\paragraph{What is held fixed.}
In initiated CVD a hot filament makes radicals, and monomer polymerises on a substrate at temperature $T$. For the growth rate $G$ define
\begin{equation}
E_{\rm app}=RT^2\,\frac{\partial\ln G}{\partial T}
\end{equation}
at fixed pressures, gas temperature and filament temperature; $R$ is the gas constant. If $E_{\rm app}<0$, cooling speeds growth.

\paragraph{Where the half comes from.}
Let $M$ and $n$ count adsorbed monomers and chain radicals per surface site. Assume uniform mixing, rate constants independent of chain length, and monomer consumption by propagation alone. Steady radicals, created at rate $R_i$ and terminated in pairs, obey $R_i=2k_tn^2$. With $\ell$ the thickness of one polymerised monolayer,
\begin{equation}
G=\ell k_cM,\qquad k_c=k_pn=k_p\sqrt{\frac{R_i}{2k_t}} .
\end{equation}
Give $k_p$, $R_i$ and $k_t$ Arrhenius forms with constant prefactors and energies $E_p$, $E_i$ and $E_t$. Then $k_c$ has the activation energy
\begin{equation}
E_c=E_p+\tfrac12(E_i-E_t).
\end{equation}

\paragraph{Which initiation energy.}
We take $R_i$ as the filament's radical flux times a substrate-controlled initiation probability independent of $M$. The flux is fixed, so $E_i$ belongs to that probability and contains no filament barrier.

\paragraph{The general statement.}
Dilute adsorption at equilibrium gives $M\propto p\,e^{Q/RT}$, with monomer pressure $p$ and released adsorption heat $Q>0$. Hence $G=\ell k_cM$ has the apparent activation energy
\begin{equation}\label{eq:general}
E_0=E_p+\tfrac12(E_i-E_t)-Q,
\end{equation}
which is negative when $Q>E_c$.

\paragraph{The smallest model.}
Let a site be either empty or occupied. It fills at a rate $a\propto p$, independent of $T$. It empties by desorption, at rate $k_d\propto e^{-Q/RT}$, or by incorporation, which leaves a fresh site. The steady balance $a(1-M)=(k_d+k_c)M$ gives
\begin{equation}
M=\frac{a}{S},\qquad G=\frac{\ell a k_c}{S},\qquad S=a+k_d+k_c .
\end{equation}
Put $\chi=k_c/S$, so that $k_d/S=1-M-\chi$. Since $RT^2\,\partial S/\partial T=Qk_d+E_ck_c$,
\begin{equation}\label{eq:model}
E_{\rm app}=E_c-\frac{Qk_d+E_ck_c}{S}=E_0+MQ+\chi(Q-E_c).
\end{equation}
For $Q>E_c$ both corrections are positive, so \eqref{eq:general} is a lower bound, approached as $M\to0$ and $\chi\to0$.

\paragraph{Dilute is not enough.}
For $k_c\to\infty$ the coverage also vanishes, but $G\to\ell a$ and $E_{\rm app}\to0$: the supply limits growth. Equation~\eqref{eq:general} needs desorption to outpace both arrival and incorporation.

\paragraph{Where the sign turns.}
Equation~\eqref{eq:model} rearranges to $SE_{\rm app}=aE_c-k_d(Q-E_c)$. For $0<E_c<Q$, growth therefore peaks where $k_d=aE_c/(Q-E_c)$. With a reference temperature $T_0$, this happens at
\begin{equation}
\frac1{T_*}=\frac1{T_0}+\frac RQ\ln\frac{(Q-E_c)\,k_d(T_0)}{aE_c},
\end{equation}
provided the right side is positive. The radical flux does not enter $T_*$.

\paragraph{Numbers.}
For a model of a perfluorodecyl acrylate release layer, assume $\ell=1$~nm and $E_p$, $E_i$, $E_t$, $Q$ equal to 20, 20, 10, 60~kJ/mol. At $T_0=300$~K assume $a$, $k_d$, $k_p$, $k_t$, $R_i$ equal to 100, 2000, 50000, 100000, 0.002~s$^{-1}$. The results are the model's, not the material's: $E_0=-35.0$~kJ/mol, $T_*=263.5$~K, and

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $M$ (\%) & $\chi$ (\%) & $G$ (nm/min) & $E_{\rm app}$ (kJ/mol)\\
\hline
250 & 85.5 & 0.58 & 34.6 & $16.5$\\
300 & 4.75 & 0.24 & 14.3 & $-32.1$\\
350 & 0.161 & 0.034 & 2.02 & $-34.9$
\end{tabular}
\end{center}

At 250~K most sites are filled and warming speeds growth. At the two higher temperatures warming lowers the coverage by a larger factor than it raises $k_c$, so $E_{\rm app}$ is negative although each barrier is positive. At 350~K it lies within 0.11~kJ/mol of the general value \eqref{eq:general}.

The growth rate rises on cooling, peaks at $T_*=263.5$~K and then falls, as the plot of $G$ against $T$ shows for the parameters above, with $a=100$~s$^{-1}$ and the radical flux held fixed. On the warm side it approaches the dilute-equilibrium rate $\ell ak_c/k_d$, whose apparent activation energy is $E_0=-35.0$~kJ/mol. On the cold side the sites fill and it approaches $\ell k_c$, whose activation energy is $E_c=25.0$~kJ/mol.

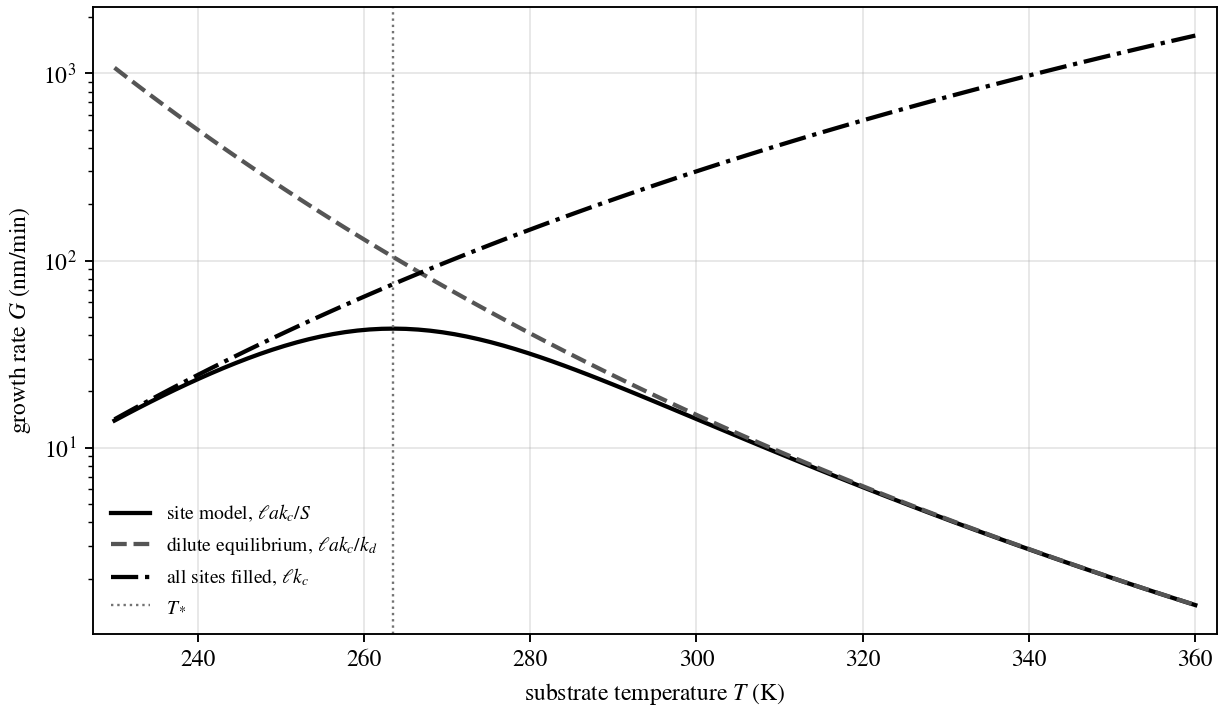

